# Oxide on the tapered trench walls of an off-axis SiC wafer

## Problem

A Si-face silicon carbide wafer is cut 8° off axis: its surface normal makes the angle $\delta$ = 8° with the normal of the basal plane. The surface is a staircase of basal Si-face terraces and step risers perpendicular to them. A trench runs parallel to the step edges. Both of its walls make the angle $\beta$ = 80° with the wafer surface, and the trench is wider at the top.

The wafer and an on-axis Si-face witness piece, free of steps, are oxidized together from bare surfaces for $t$ = 2 h. The readings of this exercise are:

| Surface | Oxide thickness |
|---|---|
| On-axis witness | $x_0$ = 22 nm |
| Off-axis wafer, planar area | $x_\delta$ = 31 nm |

Each reading may be wrong by up to $u$ = 0.5 nm in either direction.

The model rests on these premises:

- Oxidation is reaction-limited. The oxidant concentration at the SiC interface is the same everywhere and constant in time, so terraces recede at a constant speed $v_t$ and risers at a constant speed $v_s$, each along its own normal.
- Risers that face opposite directions recede at the same speed.
- Each SiC formula unit consumed leaves one SiO₂ unit, and its carbon leaves as CO. The oxide volume per volume of SiC consumed has the assumed value $\gamma$ = 2.2.
- The oxide expands along the normal of the macroscopic surface. Trench corners are excluded.

Find (a) the speeds $v_t$ and $v_s$, (b) the oxide thickness on each wall, and (c) whether the readings suffice to tell which wall has the thicker oxide.

## Solution

### Step 1: Derive the orientation law

Let $z$ point along the outward terrace normal and $y$ along the direction in which the staircase descends. With terrace width $w$ and step height $h$, the mean surface is tilted from the terraces by $\theta$, where

$$\tan\theta=\frac{h}{w}, \qquad 0\le\theta<90^\circ .$$

Its outward unit normal is $\mathbf n=(\sin\theta,\cos\theta)$ in the $(y,z)$ plane.

During a time $t$, every terrace moves by $-v_t t$ along $z$ and every riser by $-v_s t$ along $y$. Each step corner is the intersection of a terrace and a riser, so all corners undergo the same displacement:

$$\Delta\mathbf r=(-v_s t,\,-v_t t).$$

The staircase therefore keeps its shape and its tilt. The recession speed of the mean surface along its normal is

$$v_n(\theta)=-\frac{\mathbf n\cdot\Delta\mathbf r}{t}=v_t\cos\theta+v_s\sin\theta .$$

An area balance gives the same law. Per step, the terrace loses the area $w v_t t$ and the riser loses $h v_s t$. Dividing their sum by $t$ and by the length $w/\cos\theta$ of mean surface per step reproduces $v_n$.

The oxide thickness follows from the volume ratio:

$$x(\theta)=\gamma\,v_n(\theta)\,t .$$

### Step 2: Extract the two speeds

Unrounded values are carried from each step to the next. The witness has $\theta=0$, so

$$v_t=\frac{x_0}{\gamma t}=\frac{22\ \mathrm{nm}}{2.2\times 2\ \mathrm{h}}=5.000\ \mathrm{nm/h}.$$

The planar area of the wafer has $\theta=\delta$ and recedes at

$$v_n(\delta)=\frac{x_\delta}{\gamma t}=\frac{31\ \mathrm{nm}}{2.2\times 2\ \mathrm{h}}=7.0455\ \mathrm{nm/h}.$$

Solving the orientation law for the riser speed gives

$$v_s=\frac{v_n(\delta)-v_t\cos\delta}{\sin\delta}$$

$$v_s=\frac{7.0455\ \mathrm{nm/h}-(5.000\ \mathrm{nm/h})\cos 8^\circ}{\sin 8^\circ}=15.05\ \mathrm{nm/h}.$$

### Step 3: Find the tilt of each wall

The law needs the angle between a wall and the basal terraces, whereas $\beta$ is measured from the wafer surface. The wafer normal leans from the terrace normal by $\delta$ toward the descending direction of the steps.

- **Wall A** has its outward normal, which points into the trench, leaning toward the descending direction. The angles add: $\theta_A=\beta+\delta$ = 88°.
- **Wall B** faces the opposite way. The angles subtract: $\theta_B=\beta-\delta$ = 72°.

Both angles are below 90°, so the terraces on both walls are Si-face terraces and the same $v_t$ applies. The risers on wall B face opposite to those on wall A, and by premise they share the speed $v_s$.

### Step 4: Calculate the wall oxides

For wall A,

$$v_A=(5.000\ \mathrm{nm/h})\cos 88^\circ+(15.05\ \mathrm{nm/h})\sin 88^\circ=15.21\ \mathrm{nm/h}.$$

For wall B,

$$v_B=(5.000\ \mathrm{nm/h})\cos 72^\circ+(15.05\ \mathrm{nm/h})\sin 72^\circ=15.86\ \mathrm{nm/h}.$$

Multiplying by $t$ gives the SiC consumed along the wall normal, and multiplying again by $\gamma$ gives the oxide thickness:

| Wall | Tilt from terraces | SiC consumed | Oxide thickness |
|---|---|---|---|
| A | 88° | 30.42 nm | 66.93 nm |
| B | 72° | 31.71 nm | 69.76 nm |

### Step 5: Propagate the reading errors

Inserting the expressions for $v_t$ and $v_s$ into $x(\theta)$ eliminates both $\gamma$ and $t$:

$$x(\theta)=\frac{x_\delta\sin\theta-x_0\sin(\theta-\delta)}{\sin\delta}.$$

The predicted wall oxides thus do not depend on the assumed volume ratio. The speeds and the SiC consumed do.

The oxide thickness rises from the two planar readings to a flat maximum close to the tilt of wall B, and it is already falling at the steeper tilt of wall A. The curve is $x(\theta)$ for $\delta$ = 8°, $x_0$ = 22 nm and $x_\delta$ = 31 nm, and the vertical lines mark the tilts of the two walls for $\beta$ = 80°.

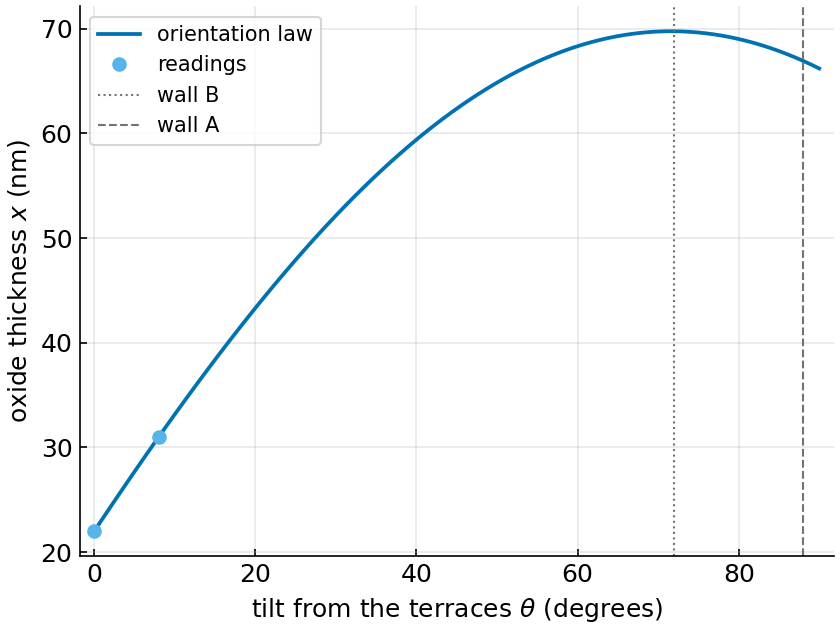

For $\delta<\theta<90^\circ$ both sines in the numerator are positive. The error is largest when the two readings are wrong in opposite directions:

$$\Delta x(\theta)=u\,\frac{\sin\theta+\sin(\theta-\delta)}{\sin\delta}.$$

This gives ±7.1 nm for wall A and ±6.6 nm for wall B. The small $\sin\delta$ in the denominator amplifies the reading errors.

Both errors exceed the difference between the walls, but they come from the same two readings and partly cancel in that difference. Subtracting the two thicknesses gives

$$x_B-x_A=2\left[x_0\cos(\beta-\delta)-x_\delta\cos\beta\right],$$

in which $\sin\delta$ no longer appears as a divisor. Numerically,

$$x_B-x_A=2\left[(22\ \mathrm{nm})\cos 72^\circ-(31\ \mathrm{nm})\cos 80^\circ\right]=2.83\ \mathrm{nm}.$$

Its largest error is

$$2u\left[\cos(\beta-\delta)+\cos\beta\right]=2(0.5\ \mathrm{nm})\left[\cos 72^\circ+\cos 80^\circ\right]=0.48\ \mathrm{nm}.$$

The difference is larger than this error, so its sign is settled within the model.

## Answer

(a) The terraces recede at $v_t$ = 5.00 nm/h and the risers at $v_s$ = 15.0 nm/h, for the assumed volume ratio.

(b) The oxide is 66.9 nm thick on wall A and 69.8 nm thick on wall B.

(c) Yes. Wall B, whose normal leans against the descending direction of the steps, has the thicker oxide by 2.8 ± 0.48 nm.